# Self-force and conservation laws of mesh differentiation schemes

## Conventions

- SI units. Point charges $q_j$ sit at $\mathbf r_j$ in a periodic cube of side $L$ and volume $V=L^3$. A uniform background cancels any net charge and removes $\mathbf K=0$ from sums over the wave vectors $\mathbf K\in(2\pi/L)\mathbb Z^3$.
- The Coulomb interaction is Ewald-split with parameter $\alpha$. The short-range part consists of constants and a pair potential that depends on the separation. It conserves momentum and energy, exerts no self-force, and is left aside.
- The long-range part defines the reference force of charge $l$ on charge $j$:

$$\mathbf R_{jl}=\frac{q_jq_l}{V}\sum_{\mathbf K\ne0}(-i\mathbf K)\,\phi(\mathbf K)\,e^{i\mathbf K\cdot(\mathbf r_j-\mathbf r_l)},\qquad \phi(\mathbf K)=\frac{e^{-K^2/4\alpha^2}}{\varepsilon_0K^2}.\tag{1}$$

- The mesh has an odd number $M\ge3$ of nodes per side, spacing $h=L/M$ and nodes $\mathbf r_{\mathbf n}=h\mathbf n$. A mesh cell is a cube with eight neighbouring nodes as corners.
- Sums over $\mathbf k$ run over the $M^3$ wave vectors with $|k_d|<\pi/h$, $d=x,y,z$. This set is symmetric under $\mathbf k\to-\mathbf k$. Each $\mathbf K$ has a unique representation as an alias $\mathbf k_{\mathbf m}=\mathbf k+2\pi\mathbf m/h$, with $\mathbf m\in\mathbb Z^3$.
- The weight function is $W(\mathbf r)=w(x/h)\,w(y/h)\,w(z/h)$, where $w$ is the centred B-spline of order $p$, the convolution of $p$ unit boxes. We take $p\ge3$, so $W$ is continuously differentiable. Its transform is real and even:

$$U(\mathbf k)=\frac1{h^3}\int W(\mathbf r)\,e^{-i\mathbf k\cdot\mathbf r}\,d^3r=\prod_d\left[\frac{\sin(k_dh/2)}{k_dh/2}\right]^p.$$

- The influence function $G(\mathbf k)$ replaces $\phi$ on the mesh. It is real and even, with $G(0)=0$.
- Conservation laws refer to Newton's equations in continuous time.

## Problem 1. Charges on the mesh

Node $\mathbf n$ receives the charge $Q_{\mathbf n}=\sum_jq_jW(\mathbf r_{\mathbf n}-\mathbf r_j)$, periodic images included. With node sums over one box, define

$$\rho(\mathbf k)=\sum_{\mathbf n}Q_{\mathbf n}e^{-i\mathbf k\cdot\mathbf r_{\mathbf n}},\qquad \Phi_{\mathbf n}=\frac1V\sum_{\mathbf k}G\rho\,e^{i\mathbf k\cdot\mathbf r_{\mathbf n}},\qquad E=\frac12\sum_{\mathbf n}Q_{\mathbf n}\Phi_{\mathbf n}.$$

Express $\rho$ and the mesh energy $E$ through the particle positions, and expand the contribution of one charge in aliases.

**Solution.** The images extend the node sum to the infinite mesh, so

$$\rho(\mathbf k)=\sum_jq_jA(\mathbf k,\mathbf r_j),\qquad A(\mathbf k,\mathbf r)=\sum_{\mathbf n\in\mathbb Z^3}W(\mathbf r_{\mathbf n}-\mathbf r)\,e^{-i\mathbf k\cdot\mathbf r_{\mathbf n}}.$$

Since $W$ is even, $e^{i\mathbf k\cdot\mathbf r}A=\sum_{\mathbf n}W(\mathbf r-\mathbf r_{\mathbf n})\,e^{i\mathbf k\cdot(\mathbf r-\mathbf r_{\mathbf n})}$. This function has the period of the mesh. Multiply it by $e^{2\pi i\mathbf m\cdot\mathbf r/h}$ and average over one cell. The node sum turns the cell integral into an integral over all space, which gives the Fourier coefficient $U(\mathbf k_{\mathbf m})$. Hence

$$A(\mathbf k,\mathbf r)=\sum_{\mathbf m}U(\mathbf k_{\mathbf m})\,e^{-i\mathbf k_{\mathbf m}\cdot\mathbf r},\qquad A(-\mathbf k,\mathbf r)=A^*(\mathbf k,\mathbf r).\tag{2}$$

Inserting $\Phi_{\mathbf n}$ into $E$ gives

$$E=\frac12\,\frac1V\sum_{\mathbf k}G\,|\rho|^2=\frac12\,\frac1V\sum_{j,l}q_jq_l\sum_{\mathbf k}G\,A^*(\mathbf k,\mathbf r_j)\,A(\mathbf k,\mathbf r_l).\tag{3}$$

A common shift of all charges by a mesh vector multiplies each $A(\mathbf k,\mathbf r_j)$ by the same phase and leaves $E$ unchanged. Under a general shift the aliases in (2) acquire different phases.

## Problem 2. The $i\mathbf k$ scheme conserves momentum

In $i\mathbf k$ differentiation the field is computed on the nodes and interpolated with the same $W$ that assigned the charges:

$$\boldsymbol{\mathcal E}_{\mathbf n}=\frac1V\sum_{\mathbf k}(-i\mathbf k)\,G\rho\,e^{i\mathbf k\cdot\mathbf r_{\mathbf n}},\qquad \mathbf F_j=q_j\sum_{\mathbf n\in\mathbb Z^3}W(\mathbf r_{\mathbf n}-\mathbf r_j)\,\boldsymbol{\mathcal E}_{\mathbf n}.$$

Show that the pair force is antisymmetric. Deduce the total force and the self-force.

**Solution.** The interpolation sum produces $A^*(\mathbf k,\mathbf r_j)$. Thus $\mathbf F_j=\sum_l\mathbf F_{jl}$, the term $l=j$ included, with

$$\mathbf F_{jl}=\frac{q_jq_l}{V}\sum_{\mathbf k}(-i\mathbf k)\,G(\mathbf k)\,A^*(\mathbf k,\mathbf r_j)\,A(\mathbf k,\mathbf r_l).\tag{4}$$

Exchange $j$ and $l$, then substitute $\mathbf k\to-\mathbf k$. By (2) the product of the two $A$ factors returns to its form in (4). The function $G$ is even and the factor $\mathbf k$ changes sign. Therefore

$$\mathbf F_{lj}=-\mathbf F_{jl},\qquad \mathbf F_{jj}=0,\qquad \sum_j\mathbf F_j=0.\tag{5}$$

The self-force vanishes at every position and the total momentum is conserved. Three premises were used: equal weights for assignment and interpolation, a real even $G$, and a derivative factor that is odd on a symmetric set of wave vectors. The values of $G$, $h$ and $p$ did not enter.

## Problem 3. Analytic differentiation conserves energy

In analytic differentiation the force is $\mathbf F_j=-\nabla_jE$, with $E$ from (3). Show that energy is conserved. Find the self-energy and the self-force of one charge $q$.

**Solution.** The energy is a symmetric quadratic form in the $Q_{\mathbf n}$, so $\partial E/\partial Q_{\mathbf n}=\Phi_{\mathbf n}$. The derivative therefore acts on the weights:

$$\mathbf F_j=-q_j\sum_{\mathbf n\in\mathbb Z^3}\Phi_{\mathbf n}\,\nabla_jW(\mathbf r_{\mathbf n}-\mathbf r_j).$$

For $p\ge3$ this force is continuous. Along a trajectory with velocities $\mathbf v_j$,

$$\frac{d}{dt}\,(E_{\rm kin}+E)=\sum_j\mathbf v_j\cdot(\mathbf F_j+\nabla_jE)=0.$$

The conserved quantity contains the mesh energy $E$, whatever the choice of $G$.

The term $j=l$ of (3) is $\tfrac12(q^2/V)\sum_{\mathbf k}G\,|A|^2$. Insert (2). The phase $e^{i\mathbf k\cdot\mathbf r}$ cancels, while the differences of alias phases remain:

$$E_{\rm self}(\mathbf r)=\frac12\,\frac{q^2}{V}\sum_{\mathbf k}G(\mathbf k)\sum_{\mathbf m,\mathbf m'}U(\mathbf k_{\mathbf m})\,U(\mathbf k_{\mathbf m'})\,e^{2\pi i(\mathbf m-\mathbf m')\cdot\mathbf r/h}.\tag{6}$$

Collect the terms with equal $\boldsymbol\nu=\mathbf m-\mathbf m'$. Their coefficient is real and even in $\boldsymbol\nu$:

$$C_{\boldsymbol\nu}=\frac12\,\frac{q^2}{V}\sum_{\mathbf k}G(\mathbf k)\sum_{\mathbf m}U(\mathbf k_{\mathbf m})\,U(\mathbf k_{\mathbf m+\boldsymbol\nu}).$$

Then $E_{\rm self}=\sum_{\boldsymbol\nu}C_{\boldsymbol\nu}\cos(2\pi\boldsymbol\nu\cdot\mathbf r/h)$, and

$$\mathbf F_{\rm self}=-\nabla E_{\rm self}=\frac{2\pi}{h}\sum_{\boldsymbol\nu}\boldsymbol\nu\,C_{\boldsymbol\nu}\sin\frac{2\pi\boldsymbol\nu\cdot\mathbf r}{h}.\tag{7}$$

The self-force has the period of the mesh, averages to zero over a cell and is independent of the sign of $q$. It comes from the terms $\mathbf m\ne\mathbf m'$. The reference self-energy $E_{\rm ref}=\tfrac12(q^2/V)\sum_{\mathbf K\ne0}\phi(\mathbf K)$ has no such terms and is a constant.

For a single charge, (7) is the total force. Momentum is therefore not conserved if any $C_{\boldsymbol\nu}$ with $\boldsymbol\nu\ne0$ is nonzero.

## Problem 4. The optimal influence function

For analytic differentiation, find the $G$ that minimises the mean square error of the pair force,

$$\chi^2=\frac{\langle|\mathbf F_{12}-\mathbf R_{12}|^2\rangle}{q_1^2q_2^2},$$

where $\mathbf r_1$ and $\mathbf r_2$ are averaged independently over the box.

**Solution.** The two cross terms of (3) are equal, so the pair energy is

$$E_{12}=\frac{q_1q_2}{V}\sum_{\mathbf k}G\,A^*(\mathbf k,\mathbf r_1)\,A(\mathbf k,\mathbf r_2).\tag{8}$$

Write $U_{\mathbf m}=U(\mathbf k_{\mathbf m})$ and $\phi_{\mathbf m}=\phi(\mathbf k_{\mathbf m})$. For $p\ge3$ the series (2) may be differentiated term by term, because $\sum_{\mathbf m}|U_{\mathbf m}|\,k_{\mathbf m}$ converges. This gives

$$\mathbf F_{12}=-\nabla_1E_{12}=\frac{q_1q_2}{V}\sum_{\mathbf k}G\sum_{\mathbf m,\mathbf m'}(-i\mathbf k_{\mathbf m})\,U_{\mathbf m}U_{\mathbf m'}\,e^{i(\mathbf k_{\mathbf m}\cdot\mathbf r_1-\mathbf k_{\mathbf m'}\cdot\mathbf r_2)}.$$

The reference force (1) contains the plane waves with $\mathbf m=\mathbf m'$, with coefficient $-i\mathbf k_{\mathbf m}\phi_{\mathbf m}$. Waves with different $(\mathbf k,\mathbf m,\mathbf m')$ are orthonormal under the average. The aliases of $\mathbf k=0$ add a constant that is independent of $G$. By Parseval's theorem,

$$\chi^2=\text{const}+\frac1{V^2}\sum_{\mathbf k\ne0}\sum_{\mathbf m,\mathbf m'}k_{\mathbf m}^2\,\bigl(G\,U_{\mathbf m}U_{\mathbf m'}-\delta_{\mathbf m\mathbf m'}\phi_{\mathbf m}\bigr)^2.$$

Each $\mathbf k$ contributes its own quadratic in $G(\mathbf k)$:

$$G^2\Bigl[\sum_{\mathbf m}U_{\mathbf m}^2\Bigr]\Bigl[\sum_{\mathbf m}U_{\mathbf m}^2k_{\mathbf m}^2\Bigr]-2\Bigl[\sum_{\mathbf m}U_{\mathbf m}^2k_{\mathbf m}^2\phi_{\mathbf m}\Bigr]G+\sum_{\mathbf m}k_{\mathbf m}^2\phi_{\mathbf m}^2.$$

The leading coefficient is positive, so the stationary point is the minimum:

$$G_{\rm opt}(\mathbf k)=\frac{\sum_{\mathbf m}U^2(\mathbf k_{\mathbf m})\,k_{\mathbf m}^2\,\phi(\mathbf k_{\mathbf m})}{\bigl[\sum_{\mathbf m}U^2(\mathbf k_{\mathbf m})\bigr]\bigl[\sum_{\mathbf m}U^2(\mathbf k_{\mathbf m})\,k_{\mathbf m}^2\bigr]},\qquad \mathbf k\ne0.\tag{9}$$

This function is positive, even and has the symmetry of the cube. From here on both schemes use $G=G_{\rm opt}$. The result (5) holds for this choice as for any real even $G$.

## Problem 5. Closed forms for third-order weights

Take $p=3$ from here on. Let $s\in[-\tfrac12,\tfrac12]$ be the displacement of the charge from the nearest node along one axis, in units of $h$. That node and its two neighbours receive the weights

$$w_0=\tfrac34-s^2,\qquad w_{\pm1}=\tfrac12\bigl(\tfrac12\pm s\bigr)^2.$$

(a) Evaluate the denominator of (9). (b) Sum the alias series in (6), and show that the self-force survives with $G_{\rm opt}$.

**Solution.** (a) Put $\theta=kh$ for one component, and $\sigma=\sin^2(\theta/2)$. Place the origin at the nearest node. Then $A$ is a product of three factors

$$a(\theta,s)=w_0+w_1e^{-i\theta}+w_{-1}e^{i\theta}=1-\frac\sigma2-2\sigma s^2-is\sin\theta.\tag{10}$$

With $\sin^2\theta=4\sigma(1-\sigma)$, the terms in $\sigma s^2$ cancel from the squared modulus:

$$|a|^2=1-\sigma+\frac{\sigma^2}{4}\,b(s),\qquad b(s)=(1-4s^2)^2.\tag{11}$$

By (2), $a=\sum_mu_me^{-i\theta_ms}$, with $\theta_m=\theta+2\pi m$ and $u_m=[\sin(\theta_m/2)/(\theta_m/2)]^3$. Parseval's theorem turns the alias sums into averages over $s$. Use $\langle b\rangle=8/15$, $\langle s^2\rangle=1/12$ and $|\partial_sa|^2=16\sigma^2s^2+4\sigma(1-\sigma)$:

$$S(\theta)=\sum_mu_m^2=\langle|a|^2\rangle=1-\sigma+\frac{2}{15}\sigma^2,$$

$$T(\theta)=\sum_m\theta_m^2u_m^2=\langle|\partial_sa|^2\rangle=4\sigma\Bigl(1-\frac23\sigma\Bigr).$$

A subscript $d$ will mean evaluation at $\theta_d=k_dh$. The two brackets in (9) are $S_xS_yS_z$ and $h^{-2}S_xS_yS_z\sum_dT_d/S_d$. The numerator factorises too, because $k^2\phi$ is a Gaussian. Hence

$$G_{\rm opt}=\frac{h^2}{\varepsilon_0}\,\frac{\prod_dN_d/S_d^2}{\sum_dT_d/S_d},\qquad N(\theta)=\sum_mu_m^2\,e^{-\theta_m^2/4\alpha^2h^2}.\tag{12}$$

(b) Write $c_d=1-\sigma_d$, $g_d=\sigma_d^2/4$ and $b_d=b(s_d)$. Then $|A|^2=\prod_d(c_d+g_db_d)$. Multiply out and use the cubic symmetry of $G$:

$$E_{\rm self}=E_0+E_1(b_x+b_y+b_z)+E_2(b_xb_y+b_yb_z+b_zb_x)+E_3\,b_xb_yb_z,\tag{13}$$

$$(E_0,E_1,E_2,E_3)=\frac12\,\frac{q^2}{V}\sum_{\mathbf k}G\;\bigl(c_xc_yc_z,\;g_xc_yc_z,\;g_xg_yc_z,\;g_xg_yg_z\bigr).\tag{14}$$

All four coefficients are positive: $G>0$ for $\mathbf k\ne0$, $c_d>0$, and $g_d>0$ for $k_d\ne0$. The function $b$ falls from 1 at $s=0$ to 0 at $s=\pm\tfrac12$. So the self-energy is largest on the nodes and smallest at the cell centres. With $b'=-16s(1-4s^2)$,

$$F_{{\rm self},x}=\frac{16\Delta}{h}\,s_x(1-4s_x^2),\qquad \Delta=E_1+E_2(b_y+b_z)+E_3\,b_yb_z.\tag{15}$$

The force points away from the nearest plane of nodes. Its modulus peaks at $|s_x|=1/\sqrt{12}$, where

$$F_{\max}=\frac{16}{3\sqrt3}\,\frac{\Delta}{h}.\tag{16}$$

Since $\Delta>0$, minimising the error of the pair force does not remove the self-force.

## Problem 6. What each scheme gives up

(a) Put two charges on the mesh line $y=z=0$, at $x_1=s_1h$ and $x_2=s_2h$ with $|s_1|,|s_2|\le\tfrac12$. Show that the $i\mathbf k$ forces have no potential.

(b) Subtract $\sum_jE_{\rm self}(\mathbf r_j)$ from the energy of the analytic scheme. Which conservation laws hold now?

(c) In the $i\mathbf k$ scheme, keep the assignment but read the field from the nearest node. Find the self-force on the line $y=z=0$.

**Solution.** (a) The transverse factors in (4) give $P=(1-\sigma_y/2)^2(1-\sigma_z/2)^2$. The real part of $a^*(\theta_x,s_1)\,a(\theta_x,s_2)$ is even in $\theta_x$ and cancels against the odd factor $k_x$. By (10) the imaginary part is

$$(s_1-s_2)\,\sin\theta_x\,\Bigl(1-\frac{\sigma_x}{2}+2\sigma_xs_1s_2\Bigr).$$

The $x$ components of the forces are therefore

$$F_1=-F_2=q_1q_2\,(s_1-s_2)(\kappa_0+\kappa_1s_1s_2),$$

$$(\kappa_0,\kappa_1)=\frac1V\sum_{\mathbf k}G\,P\,k_x\sin\theta_x\;\Bigl(1-\frac{\sigma_x}{2},\;2\sigma_x\Bigr).$$

Here $\kappa_1>0$, because $k_x\sin\theta_x>0$ for $0<|\theta_x|<\pi$. Take the pair anticlockwise round the rectangle $\tfrac14\le s_1\le\tfrac12$, $-\tfrac14\le s_2\le0$ in the $(s_1,s_2)$ plane. By Green's theorem the mesh forces do the work

$$h\oint(F_1\,ds_1+F_2\,ds_2)=-hq_1q_2\kappa_1\iint(s_1^2-s_2^2)\,ds_1\,ds_2=-\frac{hq_1q_2\kappa_1}{2^7}.\tag{17}$$

The work on a closed path is nonzero. No potential energy exists whose sum with the kinetic energy is conserved on all trajectories.

(b) The corrected forces are still the negative gradient of a function of the positions, so the corrected energy is conserved. A single charge now feels no force. For two charges the pair term (8) remains. At coincidence it equals

$$E_{12}(\mathbf r,\mathbf r)=\frac{2q_1q_2}{q^2}\,E_{\rm self}(\mathbf r),$$

where $E_{\rm self}$ belongs to a charge $q$. The total force on the coincident pair, $-(\nabla_1+\nabla_2)E_{12}$, is thus $(2q_1q_2/q^2)\,\mathbf F_{\rm self}(\mathbf r)$. Wherever this is nonzero, continuity keeps the total force nonzero for nearby distinct positions. The subtraction does not restore momentum conservation for a pair.

(c) For $|s|<\tfrac12$ the nearest node is the origin, and the factor $A^*$ in (4) is replaced by 1. The imaginary part of (10) then survives the sum:

$$F_{{\rm self},x}=-\frac{q^2s}{V}\sum_{\mathbf k}G\,k_x\sin\theta_x\,\Bigl(1-\frac{\sigma_y}{2}\Bigr)\Bigl(1-\frac{\sigma_z}{2}\Bigr).$$

The sum is positive, so this force is nonzero for $s\ne0$. The premise of equal weights in (5) cannot be dropped.

## Problem 7. The fine-mesh limit

Find the leading behaviour of $E_1$ as $h\to0$ at fixed $\alpha$ and $L$. Then let $\alpha L\to\infty$.

**Solution.** At fixed $\mathbf k$ we have $N_d\to e^{-k_d^2/4\alpha^2}$, $S_d\to1$ and $T_d/h^2\to k_d^2$. By (12), $G_{\rm opt}\to\phi$. Also $c_d\to1$ and $g_x/h^4\to k_x^4/64$.

To take the limit inside the sum (14), bound its terms. For $|\theta|<\pi$ each alias obeys $|\theta_m|\ge|\theta|$. Hence $N\le S\,e^{-\theta^2/4\alpha^2h^2}$ and $T/S\ge\theta^2$. With $S\ge2/15$ this gives $G_{\rm opt}\le(15/2)^3\phi$. Moreover $c_d\le1$ and $g_x\le(k_xh)^4/64$. The bound on the terms of $E_1/h^4$ is summable and independent of $h$, so dominated convergence applies:

$$E_1\simeq\frac12\,\frac{q^2}{V}\,\frac{h^4}{64}\sum_{\mathbf K\ne0}K_x^4\,\phi(\mathbf K).$$

For $\alpha L\to\infty$, replace $V^{-1}\sum_{\mathbf K}$ by $\int d^3K/(2\pi)^3$. The angular average of $K_x^4$ is $K^4/5$, and $\int_0^\infty K^4e^{-K^2/4\alpha^2}dK=12\sqrt\pi\,\alpha^5$. The result is

$$E_1\simeq\frac{3}{80}\,(\alpha h)^4\,\frac{q^2\alpha}{4\pi^{3/2}\varepsilon_0}.\tag{18}$$

Each further factor $g_d$ brings another $h^4$, so $E_2=O(h^8)$ and $E_3=O(h^{12})$. In this limit the variation of the self-energy scales as $\alpha^5h^4$. By (16) the peak self-force scales as $\alpha^5h^3$.

## Problem 8. A single Na⁺ ion moved across a mesh cell

One Na⁺ ion, treated as a point charge $q=e$ of mass $m_{\rm ion}$ = 22.99 amu, is alone in the box. The mesh is a model with assumed parameters: $p=3$, $M$ = 9, $h$ = 0.2 nm and $\alpha$ = 3 nm⁻¹, so that $L$ = 1.8 nm. All numbers below belong to this model.

(a) Find the self-energy landscape for analytic differentiation.

(b) Move the ion from $x=0$ to $x=h$, once along the centre line $y=z=h/2$ and once along the mesh line $y=z=0$. Find the energy and the force.

(c) Launch the ion from the cell centre along $x$, with kinetic energy $k_B\Theta$ at $\Theta$ = 300 K. Describe its motion, and that of a slower ion.

(d) Repeat with $i\mathbf k$ differentiation.

(e) On the centre line, how much of the analytic self-force remains after subtracting its first harmonic?

**Solution.** (a) Evaluate (14) with (12), keeping $|m|\le1$ in $N$:

| Coefficient | Value |
|---|---|
| $E_0$ | 1.319 eV |
| $E_1$ | 13.8 meV |
| $E_2$ | 0.233 meV |
| $E_3$ | 0.00495 meV |

At the symmetry points of the cell each $b_d$ is 0 or 1, and (13) gives:

| Position | $E_{\rm self}-E_0$ | Value (meV) |
|---|---|---|
| cell centre | $0$ | 0 |
| face centre | $E_1$ | 13.8 |
| edge midpoint | $2E_1+E_2$ | 27.9 |
| node | $3E_1+3E_2+E_3$ | 42.2 |

Setting each $b_d$ to $8/15$ gives the cell average, 1.341 eV. The constant reference value is $E_{\rm ref}$ = 1.345 eV. At $\alpha h$ = 0.60, the limiting law (18) gives 11.8 meV for $E_1$; the mesh sum is 1.17 times this value.

(b) On both lines $b'(s_y)=b'(s_z)=0$, so the force has no transverse component. On the centre line $\Delta=E_1$. On the mesh line $\Delta=E_1+2E_2+E_3$ = 14.3 meV. Measured from its value at $x=h/2$, the energy is $\Delta\,b(s)$, and the force is (15).

| $x/h$ | Centre line: energy (meV) | Centre line: force (meV/nm) | Mesh line: energy (meV) | Mesh line: force (meV/nm) |
|---|---|---|---|---|
| 0 | 13.8 | 0 | 14.3 | 0 |
| 1/8 | 12.2 | 130 | 12.6 | 134 |
| 1/4 | 7.79 | 208 | 8.05 | 215 |
| 3/8 | 2.65 | 182 | 2.74 | 188 |
| 1/2 | 0 | 0 | 0 | 0 |

Under $x\to h-x$ the energy is unchanged and the force reverses, which supplies the second half of the cell. The net work over the whole crossing is zero. By (16) the force peaks at $x$ = 0.0577 nm. The peak is 213 meV/nm on the centre line and 220 meV/nm on the mesh line.

(c) The ion stays on the centre line. It starts with $v_0=\sqrt{2k_B\Theta/m_{\rm ion}}$ = 466 m/s. Energy conservation gives

$$v(s)=v_0\sqrt{1-\frac{E_1}{k_B\Theta}\,b(s)}.$$

Here $E_1/k_B\Theta$ = 0.536, which is below 1, so the ion passes the face centre. Its speed there is 317 m/s. It has lost 32 % of its momentum with no other particle present, and regains it at the next cell centre. The time from centre to centre is

$$t=h\int_{-1/2}^{1/2}\frac{ds}{v(s)},$$

which evaluates to 0.522 ps.

Every path out of the cell crosses a face. There one $b_d$ equals 1, and (13) gives $E_{\rm self}\ge E_0+E_1$. An ion that starts at the centre with a speed below $\sqrt{2E_1/m_{\rm ion}}$ = 341 m/s is therefore trapped in its cell, whatever its direction.

Since $b''(\pm\tfrac12)=32$, the well at the centre has the stiffness $32E_1/h^2$ along each axis. The period in the limit of small amplitude is $2\pi h\sqrt{m_{\rm ion}/32E_1}$ = 0.922 ps.

(d) By (5) the force on the ion is zero at every position. It keeps the speed $v_0$ and crosses the cell in $h/v_0$ = 0.429 ps, and no speed is low enough to trap it. With one ion, both momentum and kinetic energy are constant. With a second Na⁺ ion in the box the total momentum is still conserved, but by (17) the mesh forces do the work −5.47 meV on each circuit of the rectangle of Problem 6.

(e) Integration by parts gives the sine series of (15), which is the form (7) takes on the centre line:

$$F_{{\rm self},x}=\frac{96\,E_1}{\pi^3h}\sum_{\nu=1}^\infty\frac{(-1)^{\nu+1}}{\nu^3}\,\sin\frac{2\pi\nu x}{h}.$$

The first harmonic has the amplitude 214 meV/nm. By Parseval's theorem, harmonic $\nu$ contributes to the mean square force in proportion to $\nu^{-6}$, and these terms sum to $\zeta(6)$. Removing the first harmonic leaves the fraction $\sqrt{1-1/\zeta(6)}$ = 0.131 of the root mean square self-force. Subtracting the whole polynomial (13) removes the self-force at every position, and the ion then crosses the cell at the constant speed $v_0$, as in the $i\mathbf k$ scheme.

The position $x/h$ runs across one cell along the centre line in the figure, which shows the self-force on the ion for $p=3$, $M$ = 9, $h$ = 0.2 nm and $\alpha$ = 3 nm⁻¹. The analytic force pushes the ion towards the cell centre from both sides and peaks at 213 meV/nm, whereas the $i\mathbf k$ force is zero throughout. The first harmonic follows the analytic force closely, and the remainder is dominated by the second harmonic, of period $h/2$ and amplitude 26.8 meV/nm.

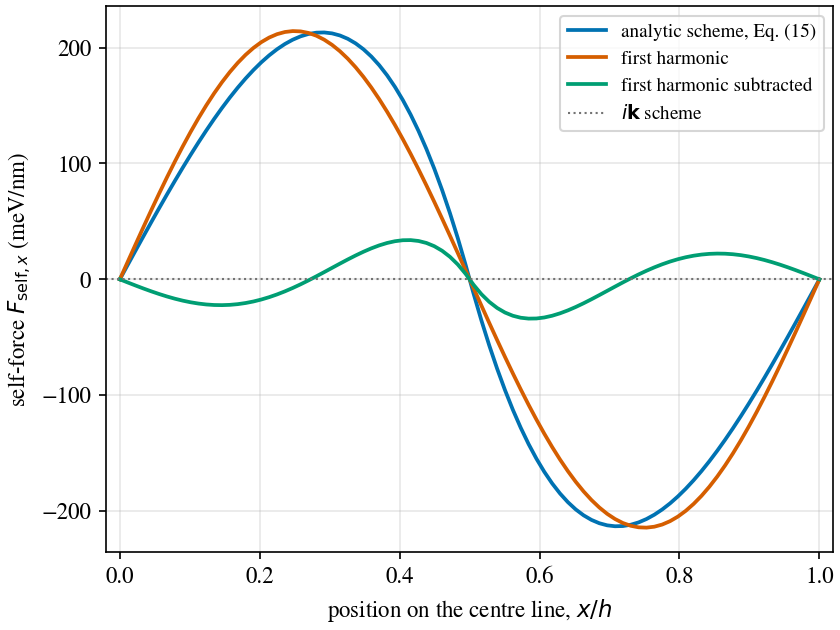

